# Ramanujan's master theorem and the moments of a Kappa distribution

## Problem

**Conventions.** The Mellin transform of a function $f$ on $x>0$ is

$$M(s)=\int_0^\infty x^{s-1}f(x)\,dx,\qquad s=\sigma+it,$$

with $\sigma$ and $t$ real. Powers of a complex $x$ are taken on the principal branch, $|\arg x|<\pi$.

**Premises.** Let $d>0$, let $\varphi$ be a function of a complex variable $z$, and put $\chi(z)=\varphi(z)/\Gamma(1+z)$.

- **(H1)** $\varphi$ is analytic in the half-plane $\operatorname{Re}z>-d$.
- **(H2)** There are real constants $P$ and $A$, with $0\le A<\pi$, such that for each $\delta$ in $0<\delta<d$ a constant $C_\delta$ exists with

$$|\chi(z)|\le C_\delta\,e^{P\operatorname{Re}z+A|\operatorname{Im}z|}\qquad\text{for }\operatorname{Re}z\ge-\delta .$$

Define

$$S(x)=\sum_{k=0}^\infty\varphi(k)\frac{(-x)^k}{k!},\qquad G(s)=\Gamma(s)\,\varphi(-s).\tag{1}$$

**Tasks.**

- **(a)** Show that $S$ converges near $x=0$. Find the residues of $G$ and a bound on its size.
- **(b)** Show that $S$ has an analytic continuation $f$ along the whole positive axis.
- **(c)** Prove that the Mellin transform of $f$ is $G(s)$ for $0<\sigma<d$.
- **(d)** Show that the values $\varphi(k)$ fix $\varphi$, and examine by examples the role of the two premises.
- **(e)** Use the theorem to find the speed moments of an isotropic Kappa distribution.
- **(f)** Derive its temperature and its one-sided fluxes, and compare its moments with those of a Maxwellian.
- **(g)** Evaluate the results for the electrons of a model hydrogen plasma.

**Results that may be used.** These are Cauchy's theorem, the residue theorem, the identity theorem, the Fourier inversion theorem and the following properties of the gamma function. It is given by Euler's integral $\Gamma(s)=\int_0^\infty x^{s-1}e^{-x}dx$ for $\sigma>0$. It has no zeros and is analytic apart from simple poles at $0,-1,-2,\dots$, so that $1/\Gamma$ is entire. It satisfies

$$\Gamma(s+1)=s\,\Gamma(s),\qquad \Gamma(s)\,\Gamma(1-s)=\frac{\pi}{\sin\pi s}.\tag{2}$$

For fixed real $\alpha$ and $\beta$, Stirling's formula gives

$$\frac{\Gamma(z+\alpha)}{\Gamma(z+\beta)}\sim z^{\alpha-\beta}\qquad(|z|\to\infty),\tag{3}$$

uniformly in $|\arg z|\le3\pi/4$. For real $y>0$ the second derivative of $\ln\Gamma(y)$ is $\sum_{j\ge0}(y+j)^{-2}$, which is positive.

## Solution

### (a) The series and the function $G$

**Step 1. Convergence of the series.** Since $\Gamma(1+k)=k!$, the coefficient $\varphi(k)/k!$ equals $\chi(k)$. Premise (H2) at $z=k$ gives

$$\left|\varphi(k)\frac{(-x)^k}{k!}\right|\le C_\delta\left(e^{P}|x|\right)^k .$$

By comparison with the geometric series, $S$ converges absolutely and is analytic in the disc $|x|<e^{-P}$.

**Step 2. Residues.** By (H1), $\varphi(-s)$ is analytic for $\sigma<d$. In that half-plane $G$ is therefore analytic except at the poles $s=-k$ of $\Gamma(s)$. In particular it is analytic throughout the strip $0<\sigma<d$. Repeated use of the recurrence in (2) gives

$$\Gamma(s)=\frac{\Gamma(s+k+1)}{s(s+1)\cdots(s+k)} .$$

Multiply by $s+k$ and let $s\to-k$. The numerator tends to $\Gamma(1)=1$, and the remaining factors of the denominator tend to $(-k)(-k+1)\cdots(-1)=(-1)^kk!$. Hence

$$\operatorname*{Res}_{s=-k}\left[G(s)\,x^{-s}\right]=\varphi(k)\frac{(-x)^k}{k!}.\tag{4}$$

The residues are the terms of the series. If $\varphi(k)=0$, the singularity is removable and both sides vanish.

**Step 3. A bound on $G$.** Insert $\varphi(-s)=\Gamma(1-s)\chi(-s)$ into (1) and use the reflection formula in (2):

$$G(s)=\frac{\pi\,\chi(-s)}{\sin\pi s}.$$

From $\sin\pi s=\sin\pi\sigma\cosh\pi t+i\cos\pi\sigma\sinh\pi t$ it follows that

$$|\sin\pi s|^2=\sin^2\pi\sigma+\sinh^2\pi t .$$

Two cases are needed. If $|t|\ge1$, then $e^{-2\pi|t|}<\tfrac12$, and

$$|\sin\pi s|\ge\sinh\pi|t|=\tfrac12e^{\pi|t|}\left(1-e^{-2\pi|t|}\right)\ge\tfrac14e^{\pi|t|}.$$

If $\sigma$ is half an odd integer, then $\sin^2\pi\sigma=1$, and $|\sin\pi s|=\cosh\pi t\ge\tfrac12e^{\pi|t|}$ for every $t$. In either case (H2), applied at $z=-s$, gives

$$|G(\sigma+it)|\le4\pi C_\delta\,e^{-P\sigma}\,e^{-(\pi-A)|t|}\qquad(\sigma\le\delta).\tag{5}$$

Because $A<\pi$, the function $G$ decays exponentially along vertical lines.

### (b) Continuation of the series

**Step 4. A contour integral.** Choose $c$ with $0<c<d$, and $\delta$ with $c<\delta<d$. Define

$$f(x)=\frac1{2\pi i}\int_{c-i\infty}^{c+i\infty}G(s)\,x^{-s}\,ds=\frac1{2\pi}\int_{-\infty}^{\infty}G(c+it)\,x^{-c-it}\,dt.\tag{6}$$

For $x=re^{i\vartheta}$ one has $|x^{-s}|=r^{-\sigma}e^{\vartheta t}$. On the segment $|t|\le1$ the integrand is continuous, by Step 2. Outside that segment (5) bounds its modulus by a constant times

$$r^{-c}\,e^{-(\pi-A-|\vartheta|)|t|}.$$

The integral thus converges uniformly on compact subsets of the sector $|\arg x|<\pi-A$, $x\ne0$. Its integrand is analytic in $x$, so $f$ is analytic in this sector, which contains the positive axis.

**Step 5. Independence of $c$.** Take $x>0$ and $0<c_1<c_2<\delta<d$. Integrate $G(s)x^{-s}$ around the rectangle with vertical sides $\sigma=c_1$, $\sigma=c_2$ and horizontal sides $t=\pm L$. No pole lies inside, so the integral vanishes by Cauchy's theorem. The horizontal sides have fixed length, and by (5) the integrand on them is bounded by a constant times $e^{-(\pi-A)L}$. Their contribution tends to zero as $L\to\infty$. The two upward line integrals are therefore equal, and (6) defines the same function for every $c$ in $0<c<d$.

**Step 6. Moving the line to the left.** Let $N\ge0$ be an integer, and take the rectangle with vertical sides $\sigma=c$ and $\sigma=-N-\tfrac12$. Going up the right side and down the left side is the counterclockwise sense. The rectangle encloses the points $s=0,-1,\dots,-N$, and its horizontal sides again contribute nothing as $L\to\infty$. The residue theorem and (4) give

$$f(x)=\sum_{k=0}^{N}\varphi(k)\frac{(-x)^k}{k!}+E_N(x),\tag{7}$$

where $E_N$ is the integral (6) taken upward along $\sigma=-N-\tfrac12$. On that line (5) holds for all $t$, so

$$|E_N(x)|\le\frac{4\pi C_\delta}{2\pi}\left(e^Px\right)^{N+1/2}\int_{-\infty}^{\infty}e^{-(\pi-A)|t|}\,dt=\frac{4C_\delta}{\pi-A}\left(e^Px\right)^{N+1/2}.$$

The constant $C_\delta$ does not depend on $N$. For $0<x<e^{-P}$ the remainder therefore tends to zero as $N\to\infty$, and

$$f(x)=S(x)\qquad(0<x<e^{-P}).$$

Thus $f$ continues $S$ analytically along the positive axis. By the identity theorem, any function that is analytic along that axis and equals $S$ for small positive $x$ coincides with $f$.

### (c) The master theorem

**Step 7. Convergence of the Mellin integral.** For $x>0$, taking moduli in (6) gives

$$|f(x)|\le K_c\,x^{-c},\qquad K_c=\frac1{2\pi}\int_{-\infty}^{\infty}|G(c+it)|\,dt<\infty .$$

By Step 5 this holds for every $c$ in $0<c<d$. Given $\sigma$ in the same interval, choose $0<c_1<\sigma<c_2<d$. Use the bound with $c_1$ for $x<1$ and the bound with $c_2$ for $x>1$:

$$\int_0^\infty x^{\sigma-1}|f(x)|\,dx\le\frac{K_{c_1}}{\sigma-c_1}+\frac{K_{c_2}}{c_2-\sigma}.\tag{8}$$

The Mellin integral of $f$ converges absolutely in the strip $0<\sigma<d$.

**Step 8. Inversion.** Put $c=\sigma$ and $x=e^u$ in (6), and multiply by $e^{\sigma u}$:

$$g(u)\equiv e^{\sigma u}f(e^u)=\frac1{2\pi}\int_{-\infty}^{\infty}G(\sigma+it)\,e^{-itu}\,dt .$$

So $g$ is the Fourier transform of $t\mapsto G(\sigma+it)$. The Fourier inversion theorem holds at every point for a continuous, absolutely integrable function whose transform is also absolutely integrable. Here continuity follows from Step 2 and integrability from (5). The integral $\int|g(u)|\,du$ is the left side of (8), and is finite. Hence

$$G(\sigma+it)=\int_{-\infty}^{\infty}g(u)\,e^{itu}\,du=\int_{-\infty}^{\infty}e^{su}f(e^u)\,du .$$

Returning to $x=e^u$, with $du=dx/x$, proves the result.

**Ramanujan's master theorem.** Under (H1) and (H2), let $f$ be the sum of $\sum_k\varphi(k)(-x)^k/k!$ for small $x$, continued analytically along the positive axis. Then

$$\boxed{\;\int_0^\infty x^{s-1}f(x)\,dx=\Gamma(s)\,\varphi(-s),\qquad0<\operatorname{Re}s<d.\;}\tag{9}$$

### (d) The role of the premises

**Step 9. Uniqueness of $\varphi$.** Suppose that $\varphi_1$ and $\varphi_2$ both satisfy (H1) and (H2) with the same $d$, and that they agree at $k=0,1,2,\dots$ They give the same series, hence the same $f$ and the same Mellin transform. As $\Gamma(s)$ has no zeros, (9) yields $\varphi_1(-s)=\varphi_2(-s)$ in the strip. By the identity theorem they agree in the whole half-plane. It is therefore enough to find one interpolation of the coefficients that meets the premises.

**Step 10. The value $A=\pi$ cannot be admitted.** Take

$$\varphi(z)=\Gamma(1+z)\sin\pi z=-\frac{\pi}{\Gamma(-z)},$$

where the second form follows from (2). This function is entire, and $\chi(z)=\sin\pi z$ obeys the bound in (H2) with $P=0$ and $A=\pi$. Every $\varphi(k)$ vanishes, so $f=0$ and the left side of (9) is zero. The right side is $\Gamma(s)\varphi(-s)=-\pi$. The statement would thus be false with $A=\pi$.

**Step 11. Analyticity of $\chi$ cannot replace (H1).** Take $\varphi(z)=\Gamma(1+z)$. Then $\chi=1$ is entire and obeys the bound with $P=A=0$, and the geometric series gives $f(x)=1/(1+x)$. At large $x$ the Mellin integrand behaves as $x^{s-2}$, so the integral diverges for real $s\ge1$. The strip ends at the pole of $\varphi$ at $z=-1$, although $\chi$ is regular there. With $d=1$ both premises hold, and (9) gives $M(s)=\pi/\sin\pi s$.

### (e) Moments of the Kappa distribution

**Step 12. The model.** Consider non-relativistic particles of mass $m$ and number density $n$, with velocities ranging over all of three-dimensional space. The isotropic Kappa distribution is defined here as a power of a Lorentzian in the speed $v$:

$$F(v)=F_0\left(1+\frac{v^2}{w^2}\right)^{-(\kappa+1)},\qquad\int F\,d^3v=n.\tag{10}$$

Here $w>0$ is a speed scale, and we take $\kappa>\tfrac32$. For real $p$ the moment of order $p$ is

$$\langle v^p\rangle=\frac{4\pi}{n}\int_0^\infty v^{p+2}F(v)\,dv .$$

Substitute $x=v^2/w^2$, so that $v^{p+2}dv=\tfrac12w^{p+3}x^{(p+1)/2}dx$. With $a=\kappa+1$,

$$n\langle v^p\rangle=2\pi F_0\,w^{p+3}\,M\!\left(\frac{p+3}{2}\right),\tag{11}$$

where $M$ is now the Mellin transform of $(1+x)^{-a}$.

**Step 13. The coefficients.** The $k$-th derivative of $(1+x)^{-a}$ at $x=0$ is $(-1)^ka(a+1)\cdots(a+k-1)$, which equals $(-1)^k\Gamma(a+k)/\Gamma(a)$. For $|x|<1$, therefore,

$$(1+x)^{-a}=\sum_{k=0}^\infty\frac{\Gamma(a+k)}{\Gamma(a)}\frac{(-x)^k}{k!}.$$

This has the form (1) with

$$\varphi(z)=\frac{\Gamma(a+z)}{\Gamma(a)},\qquad\chi(z)=\frac{\Gamma(a+z)}{\Gamma(a)\,\Gamma(1+z)}.$$

**Step 14. Checking the premises.** The rightmost pole of $\varphi$ is at $z=-a$, so (H1) holds with $d=a$.

For (H2), fix $\delta$ with $0<\delta<a$ and write $z=\xi+i\eta$ with $\xi\ge-\delta$. Outside a sufficiently large disc this half-plane lies in the sector $|\arg z|\le3\pi/4$, where (3) gives $\chi(z)\sim z^{\kappa}/\Gamma(a)$. On the part of the half-plane within the closed disc, $\chi$ is continuous and hence bounded. So there is a constant $B$ with

$$|\chi(z)|\le B\,(1+|z|)^{\kappa}\qquad(\xi\ge-\delta).$$

Put $\lambda=\xi+\delta+|\eta|$, which is not negative. Then $|z|\le|\xi|+|\eta|\le\delta+\lambda$. The function $(1+\delta+\lambda)^\kappa e^{-\lambda}$ is continuous and tends to zero at large $\lambda$, so it has a finite upper bound $B'$ on $\lambda\ge0$. It follows that

$$|\chi(z)|\le BB'e^{\delta}\,e^{\xi+|\eta|},$$

which is (H2) with $P=A=1$. Finally, $(1+x)^{-a}$ is analytic along the positive axis and equals the series for small $x$. By Step 6 it is the function $f$ of the theorem, also for $x>1$, where the series diverges.

**Step 15. The moments.** The theorem (9) now gives

$$M(s)=\frac{\Gamma(s)\,\Gamma(\kappa+1-s)}{\Gamma(\kappa+1)},\qquad0<\sigma<\kappa+1.\tag{12}$$

For $p=0$ the left side of (11) is $n$. With $\Gamma(\tfrac32)=\sqrt\pi/2$ this fixes the normalisation:

$$F_0=\frac{n\,\Gamma(\kappa+1)}{\pi^{3/2}\,w^3\,\Gamma(\kappa-\frac12)}.$$

Dividing (11) by its value at $p=0$ gives $\langle v^p\rangle=w^pM(\tfrac{p+3}{2})/M(\tfrac32)$, that is,

$$\boxed{\;\langle v^p\rangle=w^p\,\frac{\Gamma\!\left(\frac{p+3}{2}\right)\Gamma\!\left(\kappa-\frac{p+1}{2}\right)}{\Gamma\!\left(\frac32\right)\Gamma\!\left(\kappa-\frac12\right)},\qquad-3<p<2\kappa-1.\;}\tag{13}$$

The range of $p$ is the strip of (12) with $s=(p+3)/2$. The integrand $v^{p+2}F$ behaves as $v^{p+2}$ at small $v$ and as $v^{p-2\kappa}$ at large $v$. The moment therefore diverges for $p\le-3$ and for $p\ge2\kappa-1$, so (13) covers every finite moment of real order.

### (f) Temperature, fluxes and the Maxwellian limit

**Step 16. Temperature.** Raising $p$ by 2 in (13) raises the argument of the first gamma function by 1 and lowers that of the second by 1. The recurrence in (2) then gives

$$\frac{\langle v^{p+2}\rangle}{\langle v^p\rangle}=\frac{(p+3)\,w^2}{2\kappa-3-p},\qquad-3<p<2\kappa-3.\tag{14}$$

Define the kinetic temperature $T$ by $\tfrac12m\langle v^2\rangle=\tfrac32k_BT$, with $k_B$ the Boltzmann constant. At $p=0$, (14) reads $\langle v^2\rangle=3w^2/(2\kappa-3)$, which is finite because $\kappa>\tfrac32$. Hence

$$w^2=\left(\kappa-\tfrac32\right)v_T^2,\qquad v_T^2\equiv\frac{2k_BT}{m}.\tag{15}$$

**Step 17. One-sided fluxes.** Let $\theta$ be the angle between the velocity and the normal of a geometrical plane within the plasma. The particles crossing in one direction have $0\le\theta<\pi/2$ and normal velocity $v\cos\theta$. Since $F$ is isotropic, the angular integral separates and gives the factor

$$\frac1{4\pi}\int_0^{\pi/2}\cos\theta\;2\pi\sin\theta\,d\theta=\frac14 .$$

The particle flux $J$ and the kinetic-energy flux $Q$ are therefore

$$J=\frac n4\langle v\rangle,\qquad Q=\frac{nm}{8}\langle v^3\rangle,\qquad\langle v\rangle=\frac{2w}{\sqrt\pi}\,\frac{\Gamma(\kappa-1)}{\Gamma(\kappa-\frac12)},\tag{16}$$

the last expression being (13) at $p=1$. The energy flux is finite for $\kappa>2$. In that case (14) at $p=1$, together with (15), gives the mean energy of a crossing particle:

$$\frac QJ=\frac m2\,\frac{4w^2}{2\kappa-4}=\frac{2\kappa-3}{\kappa-2}\,k_BT.\tag{17}$$

**Step 18. Comparison with a Maxwellian.** For a distribution proportional to $e^{-v^2/v_T^2}$, the substitution $x=v^2/v_T^2$ and Euler's integral give

$$\langle v^p\rangle_{\mathrm M}=v_T^p\,\frac{\Gamma\!\left(\frac{p+3}{2}\right)}{\Gamma\!\left(\frac32\right)}.$$

Its second moment is $\tfrac32v_T^2$, so it has the same kinetic temperature $T$. Dividing (13) by this expression and using (15),

$$R_p\equiv\frac{\langle v^p\rangle}{\langle v^p\rangle_{\mathrm M}}=\left(\kappa-\tfrac32\right)^{p/2}\frac{\Gamma\!\left(\kappa-\frac{p+1}{2}\right)}{\Gamma\!\left(\kappa-\frac12\right)}.\tag{18}$$

Two consequences follow. First, by (3) the ratio of gamma functions behaves as $\kappa^{-p/2}$ at large $\kappa$. Thus $R_p\to1$ as $\kappa\to\infty$ at fixed $p$, and (17) tends to the Maxwellian value $2k_BT$.

Second, $\ln R_p$ is the sum of a linear function of $p$ and the logarithm of a gamma function, so

$$\frac{\partial^2\ln R_p}{\partial p^2}=\frac14\sum_{j=0}^\infty\left(\kappa-\frac{p+1}{2}+j\right)^{-2}>0 .$$

Hence $\ln R_p$ is strictly convex in $p$. It vanishes at $p=0$ and $p=2$, because $R_0=R_2=1$. A strictly convex function is negative between two zeros and positive outside them. Within the range of (13), therefore, $R_p<1$ for $0<p<2$, and $R_p>1$ for $p<0$ or $p>2$. At equal $n$ and $T$, and for $\kappa>2$, the Kappa distribution carries a smaller one-sided particle flux and a larger one-sided energy flux than the Maxwellian.

### (g) Numerical illustration

Take the electrons of a model hydrogen process plasma, so that $m$ is the electron mass. The given conditions are a density of 10¹⁶ m$^{-3}$ and a thermal energy $k_BT$ of 3 eV. The index $\kappa$ has the assumed value 4, and the results below are those of this model.

From (15), $v_T$ is 1.03 × 10⁶ m/s and the scale $w$ is 1.62 × 10⁶ m/s. By (13) the moments are finite for $-3<p<7$.

The table gives $M(s)$ at $s=(p+3)/2$ in two ways. One is the result (12) of the master theorem. The other is numerical quadrature of the defining integral, written with $x=y^2$ as

$$M\!\left(\frac{p+3}{2}\right)=2\int_0^\infty\frac{y^{p+2}}{(1+y^2)^{\kappa+1}}\,dy .$$

The last column is the ratio (18).

| $p$ | $s$ | $M$ from (12) | $M$ by quadrature | $R_p$ |
|---|---|---|---|---|
| $-1$ | $1$ | 0.25000 | 0.25000 | 1.142 |
| $0$ | $3/2$ | 0.12272 | 0.12272 | 1.000 |
| $1$ | $2$ | 0.083333 | 0.083333 | 0.9515 |
| $2$ | $5/2$ | 0.073631 | 0.073631 | 1.000 |
| $3$ | $3$ | 0.083333 | 0.083333 | 1.189 |
| $4$ | $7/2$ | 0.12272 | 0.12272 | 1.667 |
| $5$ | $4$ | 0.25000 | 0.25000 | 2.974 |
| $6$ | $9/2$ | 0.85903 | 0.85903 | 8.333 |

The two evaluations of $M$ agree, and the ratios follow the pattern proved in Step 18.

How far do the Kappa moments depart from those of a Maxwellian of the same density and temperature? The figure shows the ratio $R_p$ of (18) against the order $p$ for the model value $\kappa$ = 4 and, for comparison, for $\kappa=3$ and $\kappa=8$. Each curve lies below 1 only for $0<p<2$, so the particle flux ($p=1$) is slightly lowered while the energy flux ($p=3$) is raised by a larger fraction, and both departures shrink as $\kappa$ grows.

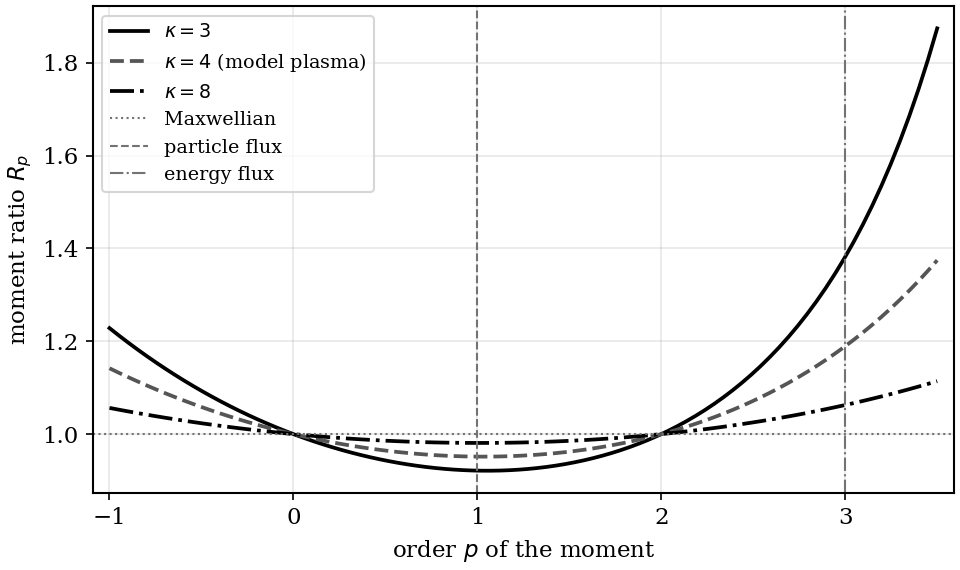

Equation (16) gives a mean speed of 1.10 × 10⁶ m/s, a particle flux $J$ of 2.76 × 10²¹ m$^{-2}$ s$^{-1}$ and an energy flux $Q$ of 3310 W m$^{-2}$. By (17) a crossing electron carries on average 7.50 eV, against 6 eV for the Maxwellian. Relative to the Maxwellian of the same density and temperature, the particle flux is lower by 4.8 % and the energy flux is higher by 19 %.